# Exchange hole of a Slater determinant: sum rule and on-top value

## Statement

**Conventions.** Hartree atomic units are used: lengths in $a_0$, energies in $E_h$. The label $s$ is a spin, $\mathbf r$ is the position of the reference electron, $\mathbf r_2$ is the position at which the other electrons are examined, $r=|\mathbf r|$ and $r_2=|\mathbf r_2|$. The origin is a fixed point of the system, for an atom its nucleus. A star denotes the complex conjugate.

**Premises.**

1. The state is a single normalised determinant of $N\ge 2$ orthonormal spin orbitals. Each spin orbital is a continuous spatial orbital times a pure spin function.
2. $N_s\ge 1$ of them have spin $s$. Their spatial parts are $\varphi_1,\dots,\varphi_{N_s}$.
3. The reference position satisfies $\rho_s(\mathbf r)>0$.
4. For the long-range result alone, the system is finite in this sense: there are constants $C,\kappa>0$ with $|\varphi_i(\mathbf r)|\le C e^{-\kappa r}$ for every occupied orbital.

**Definitions.** The one-particle density matrix and the density of spin $s$ are

$$\gamma_s(\mathbf r,\mathbf r_2)=\sum_{i=1}^{N_s}\varphi_i(\mathbf r)\varphi_i^*(\mathbf r_2),\qquad \rho_s(\mathbf r)=\gamma_s(\mathbf r,\mathbf r).$$

The exchange hole, or Fermi hole, is the change in the density of the other electrons at $\mathbf r_2$, relative to the full density there, when an electron of spin $s$ is known to be at $\mathbf r$. The Slater exchange potential is the electrostatic energy of the reference electron with its hole,

$$v_s(\mathbf r)=\int\frac{h_s(\mathbf r,\mathbf r_2)}{|\mathbf r-\mathbf r_2|}\,d^3r_2 .$$

**Results.** The hole lies entirely in the density of the same spin, and

$$h_s(\mathbf r,\mathbf r_2)=-\frac{|\gamma_s(\mathbf r,\mathbf r_2)|^2}{\rho_s(\mathbf r)}. \tag{1}$$

It has the properties

$$-\rho_s(\mathbf r_2)\le h_s(\mathbf r,\mathbf r_2)\le 0, \tag{2}$$

$$h_s(\mathbf r,\mathbf r)=-\rho_s(\mathbf r), \tag{3}$$

$$\int h_s(\mathbf r,\mathbf r_2)\,d^3r_2=-1. \tag{4}$$

Under premise 4,

$$\lim_{r\to\infty} r\,v_s(\mathbf r)=-1. \tag{5}$$

A Hartree-Fock solution built from spin orbitals of pure spin satisfies premise 1, in a finite basis as well as without one. The proofs of (1) to (4) use the determinant and the orthonormality of its orbitals, but not the stationarity of the energy. These results therefore hold for such a solution in every basis of continuous functions.

## Proofs

### The pair density of a determinant

Let $x=(\mathbf r,s)$ collect position and spin, and let $\psi_i(x)$ be the spin orbitals. The determinant is

$$\Psi=\frac{1}{\sqrt{N!}}\sum_P \epsilon_P\prod_{k=1}^N\psi_{P(k)}(x_k),$$

where $P$ runs over the permutations and $\epsilon_P=\pm1$ is their sign. The pair density, normalised to the number $N(N-1)$ of ordered pairs, is

$$\Gamma(x_1,x_2)=N(N-1)\int|\Psi|^2\,dx_3\cdots dx_N ,$$

where integration over $x$ includes the sum over spin.

Insert the expansion for $\Psi$ with permutation $P$ and for $\Psi^*$ with permutation $Q$. By orthonormality, the integral over $x_k$ vanishes unless $P(k)=Q(k)$, for every $k\ge3$. The pairs $\{P(1),P(2)\}$ and $\{Q(1),Q(2)\}$ then contain the same two labels. Hence there are two possibilities:

- $Q=P$, with sign product $+1$;
- $Q$ differs from $P$ by the exchange of the first two labels, with sign product $-1$.

For given $P(1)=i$ and $P(2)=j\ne i$, the remaining labels can be arranged in $(N-2)!$ ways. The prefactor becomes $N(N-1)(N-2)!/N!=1$, so

$$\Gamma(x_1,x_2)=\sum_{i\ne j}\left[|\psi_i(x_1)|^2|\psi_j(x_2)|^2-\psi_i(x_1)\psi_i^*(x_2)\,\psi_j(x_2)\psi_j^*(x_1)\right].$$

For $i=j$ the bracket is zero, so the restriction $i\ne j$ can be dropped. With $\gamma(x_1,x_2)=\sum_i\psi_i(x_1)\psi_i^*(x_2)$ and $\gamma(x_2,x_1)=\gamma(x_1,x_2)^*$, the double sum factorises:

$$\Gamma(x_1,x_2)=\gamma(x_1,x_1)\gamma(x_2,x_2)-|\gamma(x_1,x_2)|^2. \tag{6}$$

### The hole, equation (1)

The density of the other electrons at $x_2$, given an electron at $x_1$, is $\Gamma(x_1,x_2)/\gamma(x_1,x_1)$. Subtracting the full density $\gamma(x_2,x_2)$ and using (6) gives

$$\frac{\Gamma(x_1,x_2)}{\gamma(x_1,x_1)}-\gamma(x_2,x_2)=-\frac{|\gamma(x_1,x_2)|^2}{\gamma(x_1,x_1)}.$$

Each spin orbital has a pure spin. A term of $\gamma(x_1,x_2)$ is therefore nonzero only if both spins equal the spin of that orbital. Consequently $\gamma(x_1,x_2)$ vanishes for opposite spins and equals $\gamma_s(\mathbf r,\mathbf r_2)$ when both spins are $s$. This proves (1) and shows that the density of opposite spin is unchanged by the presence of the reference electron.

### Sign, lower bound and on-top value, equations (2) and (3)

The numerator in (1) is a squared modulus and the denominator is positive, so $h_s\le0$. For the lower bound, apply the Cauchy-Schwarz inequality to the two vectors with components $\varphi_i(\mathbf r)$ and $\varphi_i(\mathbf r_2)$:

$$|\gamma_s(\mathbf r,\mathbf r_2)|^2\le\sum_i|\varphi_i(\mathbf r)|^2\sum_j|\varphi_j(\mathbf r_2)|^2=\rho_s(\mathbf r)\rho_s(\mathbf r_2).$$

Division by $-\rho_s(\mathbf r)$ reverses the inequality and gives $h_s\ge-\rho_s(\mathbf r_2)$. The hole cannot remove more density than is present.

At $\mathbf r_2=\mathbf r$ the definition $\gamma_s(\mathbf r,\mathbf r)=\rho_s(\mathbf r)$ turns (1) into

$$h_s(\mathbf r,\mathbf r)=-\frac{\rho_s(\mathbf r)^2}{\rho_s(\mathbf r)}=-\rho_s(\mathbf r).$$

This is (3). The lower bound is attained there, so the density of other electrons of the same spin is zero at the reference position.

### Idempotency and the sum rule, equation (4)

Orbitals of the same spin have orthonormal spatial parts, because their common spin function contributes a factor of one to the overlap. Therefore

$$\int\gamma_s(\mathbf r,\mathbf r_2)\gamma_s(\mathbf r_2,\mathbf r')\,d^3r_2
=\sum_{ij}\varphi_i(\mathbf r)\left[\int\varphi_i^*(\mathbf r_2)\varphi_j(\mathbf r_2)\,d^3r_2\right]\varphi_j^*(\mathbf r')=\gamma_s(\mathbf r,\mathbf r'). \tag{7}$$

The bracket is $\delta_{ij}$, which leaves the single sum. Equation (7) is the idempotency of the density matrix. Set $\mathbf r'=\mathbf r$ and use $\gamma_s(\mathbf r_2,\mathbf r)=\gamma_s(\mathbf r,\mathbf r_2)^*$:

$$\int|\gamma_s(\mathbf r,\mathbf r_2)|^2\,d^3r_2=\rho_s(\mathbf r).$$

Division by $-\rho_s(\mathbf r)$ gives (4). The other electrons of spin $s$ thus number $N_s-1$, wherever the reference electron is.

The role of idempotency becomes visible when the orbitals receive occupations $n_i$ between 0 and 1 and expression (1) is kept as a definition. Then $\gamma_s=\sum_i n_i\varphi_i(\mathbf r)\varphi_i^*(\mathbf r_2)$, and the same integration gives

$$\int h_s\,d^3r_2=-\frac{\sum_i n_i^2|\varphi_i(\mathbf r)|^2}{\sum_i n_i|\varphi_i(\mathbf r)|^2}\ge-1,$$

because $n_i^2\le n_i$. Equality requires $n_i=0$ or $n_i=1$ for every orbital that is nonzero at $\mathbf r$. The sign and the on-top value, by contrast, survive for these occupations: their proofs used the squared modulus and the diagonal of $\gamma_s$, not (7).

### The Slater potential as an average of the exchange operator

The exchange operator enters the Fock operator with a minus sign and acts as

$$(K_s\varphi)(\mathbf r)=\int\frac{\gamma_s(\mathbf r,\mathbf r_2)\varphi(\mathbf r_2)}{|\mathbf r-\mathbf r_2|}\,d^3r_2 .$$

Multiply $-K_s\varphi_i$ by $\varphi_i^*(\mathbf r)$, sum over the occupied orbitals and divide by the density. Since $\sum_i\varphi_i^*(\mathbf r)\varphi_i(\mathbf r_2)=\gamma_s(\mathbf r_2,\mathbf r)$,

$$-\frac{1}{\rho_s(\mathbf r)}\sum_i\varphi_i^*(\mathbf r)(K_s\varphi_i)(\mathbf r)
=-\frac{1}{\rho_s(\mathbf r)}\int\frac{|\gamma_s(\mathbf r,\mathbf r_2)|^2}{|\mathbf r-\mathbf r_2|}\,d^3r_2=v_s(\mathbf r).$$

The Slater potential is therefore the orbital-density-weighted average of the exchange term in the Fock operator.

### The long-range limit, equation (5)

The sum rule fixes the charge of the hole. The lower bound in (2) fixes its location: however far the reference electron moves, the hole stays under the density $\rho_s(\mathbf r_2)$. Both facts are needed. By (4), the number 1 equals $-\int h_s\,d^3r_2$, so

$$1+r\,v_s(\mathbf r)=\int h_s(\mathbf r,\mathbf r_2)\left[\frac{r}{|\mathbf r-\mathbf r_2|}-1\right]d^3r_2 .$$

The triangle inequality gives $\bigl|r-|\mathbf r-\mathbf r_2|\bigr|\le r_2$. With $|h_s|\le\rho_s(\mathbf r_2)$ and $q(\mathbf r_2)=r_2\,\rho_s(\mathbf r_2)$,

$$|1+r\,v_s(\mathbf r)|\le\int\frac{q(\mathbf r_2)}{|\mathbf r-\mathbf r_2|}\,d^3r_2. \tag{8}$$

Premise 4 gives $q\le N_sC^2r_2e^{-2\kappa r_2}$. Hence $Q=\int q\,d^3r_2$ is finite, and the supremum $m(R)$ of $q$ over $r_2\ge R$ tends to zero as $R\to\infty$.

Choose a distance $d<r$ and split the integral in (8).

- For $|\mathbf r-\mathbf r_2|\ge d$ the contribution is at most $Q/d$.
- For $|\mathbf r-\mathbf r_2|<d$ one has $r_2>r-d$. The contribution is at most $m(r-d)\int_0^d4\pi t^2\,dt/t=2\pi d^2m(r-d)$.

Thus

$$|1+r\,v_s(\mathbf r)|\le\frac{Q}{d}+2\pi d^2\,m(r-d).$$

Let $r\to\infty$ at fixed $d$. The second term vanishes, so the upper limit of the left side is at most $Q/d$. Since $d$ can be chosen as large as desired, that limit is zero. This proves (5) along every path on which $\rho_s(\mathbf r)>0$.

## Two s orbitals per spin

Let the two occupied orbitals of spin $s$ be real, spherical functions $a(r)$ and $b(r)$, and define an angle by

$$\cos\theta=\frac{a(r)}{\sqrt{\rho_s(r)}},\qquad \sin\theta=\frac{b(r)}{\sqrt{\rho_s(r)}},\qquad \rho_s=a^2+b^2 .$$

Equation (1) becomes

$$h_s(r,r_2)=-\left[\cos\theta\,a(r_2)+\sin\theta\,b(r_2)\right]^2. \tag{9}$$

The hole is minus the density of one normalised orbital, with weight $w=\cos^2\theta$ of $a$. Adding $\rho_s(r_2)$ leaves the density of the one other electron of the same spin,

$$\rho_s(r_2)+h_s(r,r_2)=\left[-\sin\theta\,a(r_2)+\cos\theta\,b(r_2)\right]^2,$$

which is zero at $r_2=r$, as (3) demands.

The hole (9) is spherical about the nucleus. The average of $1/|\mathbf r-\mathbf r_2|$ over the directions of $\mathbf r_2$ is $1/\max(r,r_2)$. Inserting this average and using (4) gives

$$1+r\,v_s(r)=-\int_r^\infty4\pi r_2^2\,h_s(r,r_2)\left(1-\frac{r}{r_2}\right)dr_2. \tag{10}$$

The part of the hole inside radius $r$ acts as if it were at the nucleus. The deviation from $-1/r$ comes from the part outside.

## Illustration: a reference electron moved through the shells of Be

**Model.** The Be determinant has two electrons of each spin. Its basis consists of two normalised functions,

$$\chi_1=\sqrt{\frac{\zeta_1^3}{\pi}}\,e^{-\zeta_1r},\qquad \chi_2=\sqrt{\frac{\zeta_2^5}{3\pi}}\,r\,e^{-\zeta_2r},$$

with assumed exponents $\zeta_1=$ 3.7 and $\zeta_2=$ 0.95 in units of $1/a_0$. All numbers below belong to this model. Direct integration gives the overlap

$$S=\int\chi_1\chi_2\,d^3r=\frac{8\sqrt3\,\zeta_1^{3/2}\zeta_2^{5/2}}{(\zeta_1+\zeta_2)^4},$$

which is 0.186. The orthonormal orbitals are $a=\chi_1$ for the K shell and $b=(\chi_2-S\chi_1)/\sqrt{1-S^2}$ for the L shell.

For each spin, two electrons fill the whole two-dimensional space of the basis. Another orthonormal choice of orbitals in this space changes the determinant by a phase factor, the determinant of the unitary transformation. The state is therefore the Hartree-Fock solution for two electrons of each spin in this basis.

**Path through the shells.** The ratio of the orbitals is

$$\frac{b}{a}=\frac{k\,r\,e^{\Delta r}-S}{\sqrt{1-S^2}},\qquad k=\sqrt{\frac{\zeta_2^5}{3\zeta_1^3}},\qquad \Delta=\zeta_1-\zeta_2>0 .$$

It increases with $r$, from $-S/\sqrt{1-S^2}$ at the nucleus to infinity. The K weight of the hole is $w=1/(1+b^2/a^2)$. It starts at $1-S^2$, reaches 1 at the node $r_n$ of $b$, falls to 1/2 at the radius $r_c$ where $b=a$, and then tends to zero. The conditions $kre^{\Delta r}=S$ and $kre^{\Delta r}=S+\sqrt{1-S^2}$ are solved by the Lambert function $W$, defined by $W(y)e^{W(y)}=y$:

$$r_n=\frac{1}{\Delta}W\!\left(\frac{\Delta S}{k}\right),\qquad r_c=\frac1\Delta W\!\left(\frac{\Delta\,(S+\sqrt{1-S^2})}{k}\right).$$

The values are $r_n=$ 0.559 $a_0$ and $r_c=$ 1.01 $a_0$.

**Hole and potential.** The table lists the depth $\rho_s(r)=-h_s(r,r)$ at the reference electron, the K weight $w$, the mean distance of the hole from the nucleus,

$$\bar r_h=-\int r_2\,h_s(r,r_2)\,d^3r_2,$$

the Slater potential, and the deviation (10). Numerical integration of the hole gives $-1$ in every row.

| $r$ ($a_0$) | $\rho_s(r)$ ($a_0^{-3}$) | $w$ | $\bar r_h$ ($a_0$) | $v_s$ ($E_h$) | $1+r\,v_s$ |
|---|---|---|---|---|---|
| 0 | 16.7 | 0.966 | 0.452 | −3.74 | 1 |
| 0.559 | 0.258 | 1 | 0.405 | −1.70 | 0.0490 |
| 1.01 | 0.0180 | 1/2 | 1.63 | −0.703 | 0.289 |
| 2 | 0.00753 | 8.00 × 10⁻⁴ | 2.68 | −0.387 | 0.226 |
| 4 | 6.81 × 10⁻⁴ | 3.31 × 10⁻⁹ | 2.68 | −0.245 | 0.0204 |
| 8 | 1.36 × 10⁻⁶ | 2.31 × 10⁻¹⁹ | 2.68 | −0.125 | 5.62 × 10⁻⁵ |

At the node the hole is $-a^2$. Its mean radius is then $3/(2\zeta_1)$. Substituting $r_2=r_n+t$ in (10) gives

$$1+r_nv_s(r_n)=4\zeta_1^3e^{-2\zeta_1r_n}\int_0^\infty(r_n+t)\,t\,e^{-2\zeta_1t}\,dt=(1+\zeta_1r_n)e^{-2\zeta_1r_n},$$

in agreement with the second row. The deviation is larger at $r_c$ than at $r_n$, because half of the weight of the hole has passed to the L orbital, which has density outside the reference radius. Over the last three rows the deviation falls: the hole remains in the L shell while the reference electron leaves it.

The holes for reference electrons at $r_n$, at $r_c$ and at 4 $a_0$ are compared in the plot, with the exponents of the model held fixed. The factor $r_2^3$ makes equal areas on the logarithmic axis stand for equal charges, so each curve encloses the same unit area. The hole lies in the K shell for $r=r_n$, spreads over both shells for $r=r_c$, and for $r=$ 4 $a_0$ lies mostly in the L shell, closer to the nucleus than the electron.

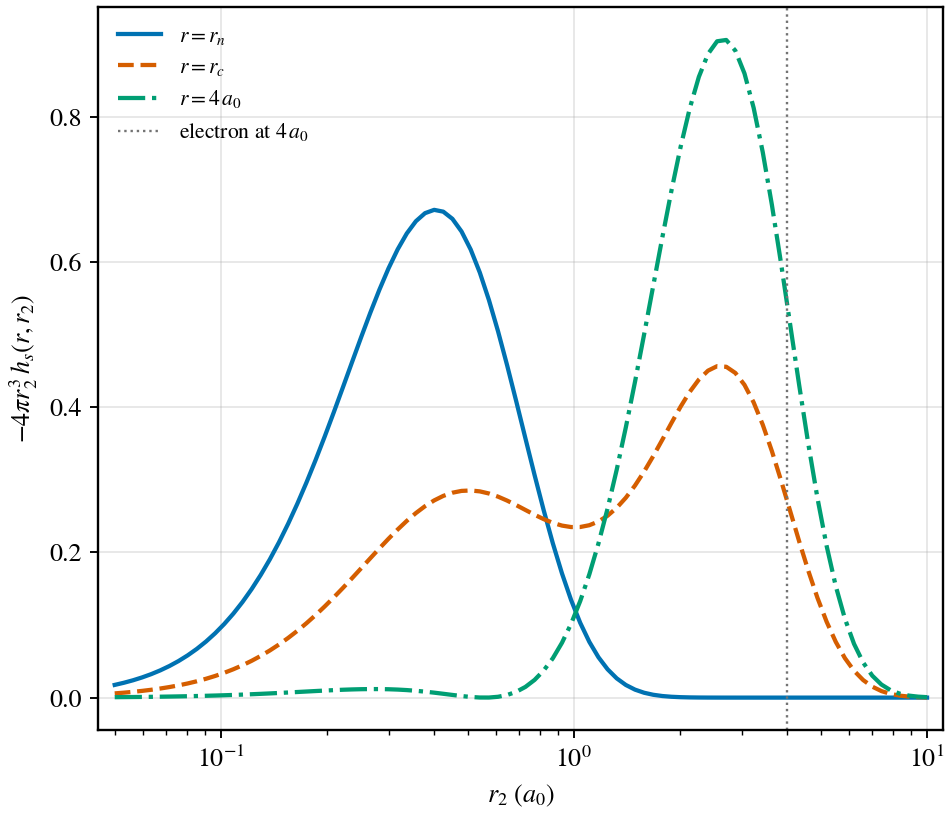

At $r=$ 8 $a_0$ the product $r\,v_s$ is −0.99994. The depth at the reference electron has dropped to 1.36 × 10⁻⁶ $a_0^{-3}$, yet the integrated hole is still $-1$: the missing electron is left behind at a mean distance of 2.68 $a_0$ from the nucleus, and its charge produces the $-1/r$ potential.